# Choosing the small-component exponent in a relativistic basis

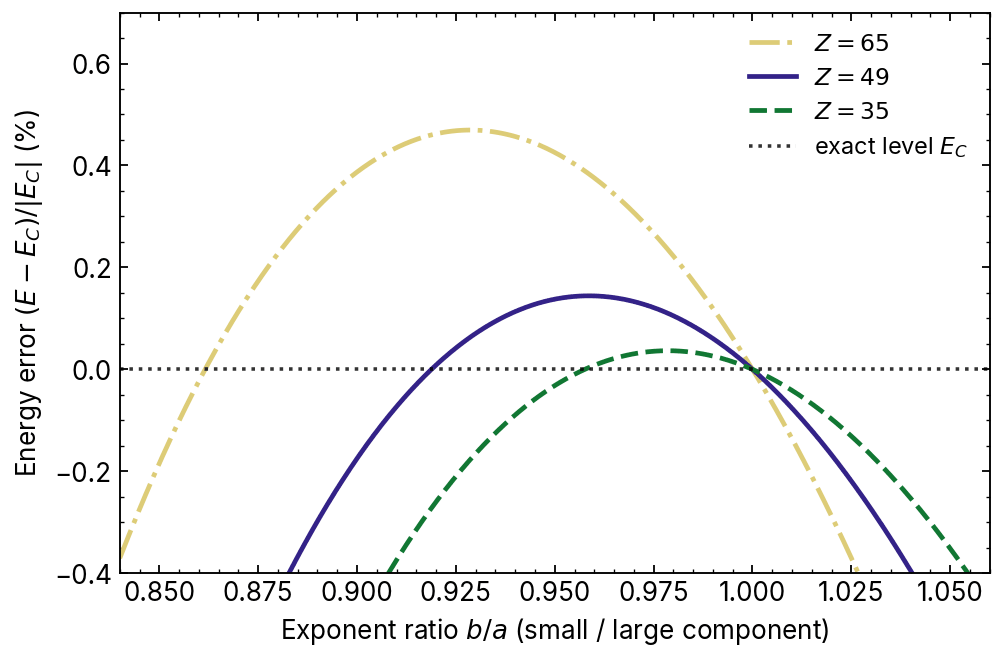

An electron in the 1s level of a heavy ion has a four-component wavefunction: a large part, which survives in the Schrödinger limit, and a small part, which relativity adds. Anyone who builds a basis set for such an electron must decide how compact the small part should be relative to the large one.

The figure treats this choice in its simplest form, one electron and a point nucleus of charge $Z$ described by the Dirac equation. Times $r$, the large radial function is $r e^{-ar}$ and the small one is a multiple of $r e^{-br}$. For each ratio $b/a$, the amplitude of the small part is set to make the energy as high as possible, and $a$ is then set to make the result as low as possible. The vertical axis compares this energy with the exact 1s level $E_C$.

## Look for the summit

In Schrödinger theory, a better parameter lowers the energy. The Dirac spectrum, however, also has a continuum of negative-energy states far below 1s, and a poorly chosen small component lets the trial state slide towards it. The remedy is a division of labour: parameters of the large component are chosen to minimise the energy, those of the small component to maximise it. The ratio $b/a$ shapes the small component, so the variational choice for each ion is the summit of its curve.

All three summits lie to the left of 1, and they follow a simple rule. On the solid curve, for $Z=49$, the summit is near 0.96, a shift of 0.04 from equal exponents. Suppose that the shift grows as $Z^2$. For $Z=65$ it should then be

$$0.04\times\left(\frac{65}{49}\right)^2\approx 0.07,$$

and for $Z=35$ about 0.02. Drop a vertical line from the top of the dash-dotted curve and another from the top of the dashed one: both land where the rule puts them. It can therefore supply a ratio for an ion that is not drawn. For $Z=56$ the shift is $0.04\times(56/49)^2\approx0.05$, so $b/a\approx0.95$ is a sound choice.

The square has a plausible origin. The exact radial functions both behave as $r^{\gamma}e^{-Zr}$, with $\gamma=\sqrt{1-Z^2/c^2}$ and $c\approx137$ in atomic units. The trial functions have the power 1 in place of $\gamma$, and this mismatch is itself close to $Z^2/2c^2$. Unequal exponents are the response of an imperfect shape; with the correct power, the best ratio would be exactly 1.

## Match the ratio to the purpose

At $b/a=1$ all three curves meet the dotted line, so the energy is exact for every ion. The functions are still the wrong ones. When both components share one shape, the energy depends on that shape only through the average of $1/r$, and adjusting $a$ can give this average whatever value is needed. Any shape, good or bad, then returns the exact Coulomb energy. Equal exponents are thus the right setting if the sole purpose is to reproduce that number, but the agreement is no evidence of a good wavefunction.

It is also a delicate setting. Follow the dash-dotted curve from 1.000 to 1.025: the energy falls by nearly 0.4% of $|E_C|$, to below the exact level. The same step taken from the summit, in either direction, changes the energy by less than 0.1%. If exponents will be rounded or adjusted later, the summit is the safer place.

Now suppose that one ratio must serve all three ions, and that none of the energies may fall below its exact level. Each curve allows the interval between its two crossings of the dotted line. The right-hand limit is common to all; the left-hand limit is set by the curve that crosses last as you move to the right. Find that crossing and take the midpoint between it and 1. The result is close to 0.98, with a margin of about 0.02 on either side. The lightest of the three ions dictates the choice, because its window is the narrowest.

The price can be read above 0.98. For $Z=49$ the error is about 0.1%, which for a level 33.8 keV deep means some 34 eV. For $Z=65$ the percentage is about twice as large. A single pair of exponentials with this ratio is a stable starting point for a larger basis, not a tool for spectroscopy.

The safe window belongs to the bare Coulomb field. In a screened atom, even the best ratio guarantees only that the energy stays at or above the bare-nucleus level, which lies deeper than the true one. If an upper bound is the purpose there, add small-component functions until the energy stops rising, and do so again after every enlargement of the large-component set, since each new large function needs its own small partner. In the bare field of $Z=49$, completing the small component for a single large exponential lifts the error to 0.31%, about twice the height of the solid summit. That higher energy is the price of a bound that no longer depends on a well-chosen ratio.